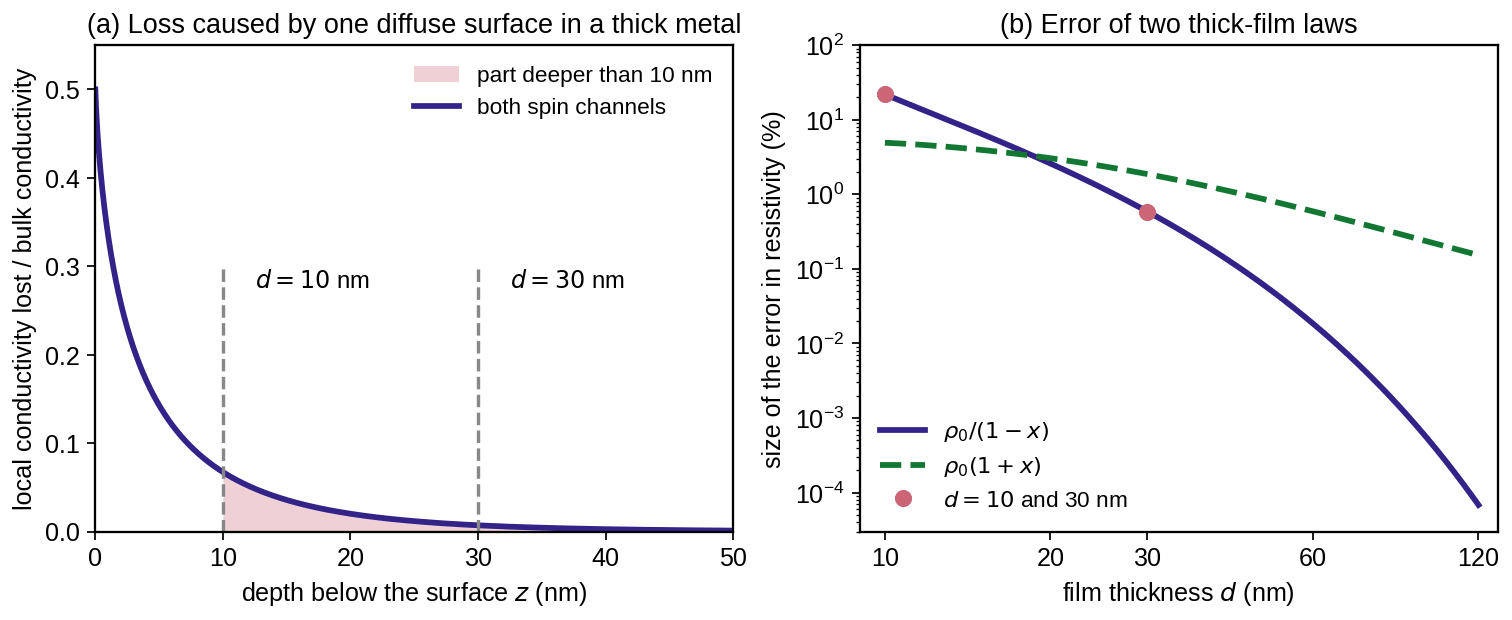

Start from a metal so thick that it has only one surface. Electrons leaving a fully diffuse surface have lost their drift and regain it over roughly a mean free path, which gives the profile in (a). This is a semiclassical model of a cobalt-like ferromagnet without grain boundaries, with independent spin channels of path 15 and 5 nm.

A film of thickness $d$ keeps this profile unchanged. It has two copies, one from each surface, and each is cut off at the opposite surface. The thick-film law $\rho_0/(1-x)$, with bulk resistivity $\rho_0$, $x=3\lambda/(8d)$ and conductivity-weighted path $\lambda=12.5$ nm, counts both copies to infinite depth. Its only mistake is the missing tails.

For $d=10$ nm, the shaded tail has an area of about 0.6 nm. Two tails spread over the film make $2\times0.6/10=0.12$ of the bulk conductivity. Dividing by $1-x=0.53$ predicts a resistivity about 23% too high; check this against the left marker in (b).

The tail dies exponentially, so the conductivity has no $1/d^2$ correction. Resistivity gains one by inversion: $1/(1-x)=1+x+x^2+\dots$ Between 60 and 120 nm the dashed curve therefore falls about fourfold. Count the decades the solid one loses.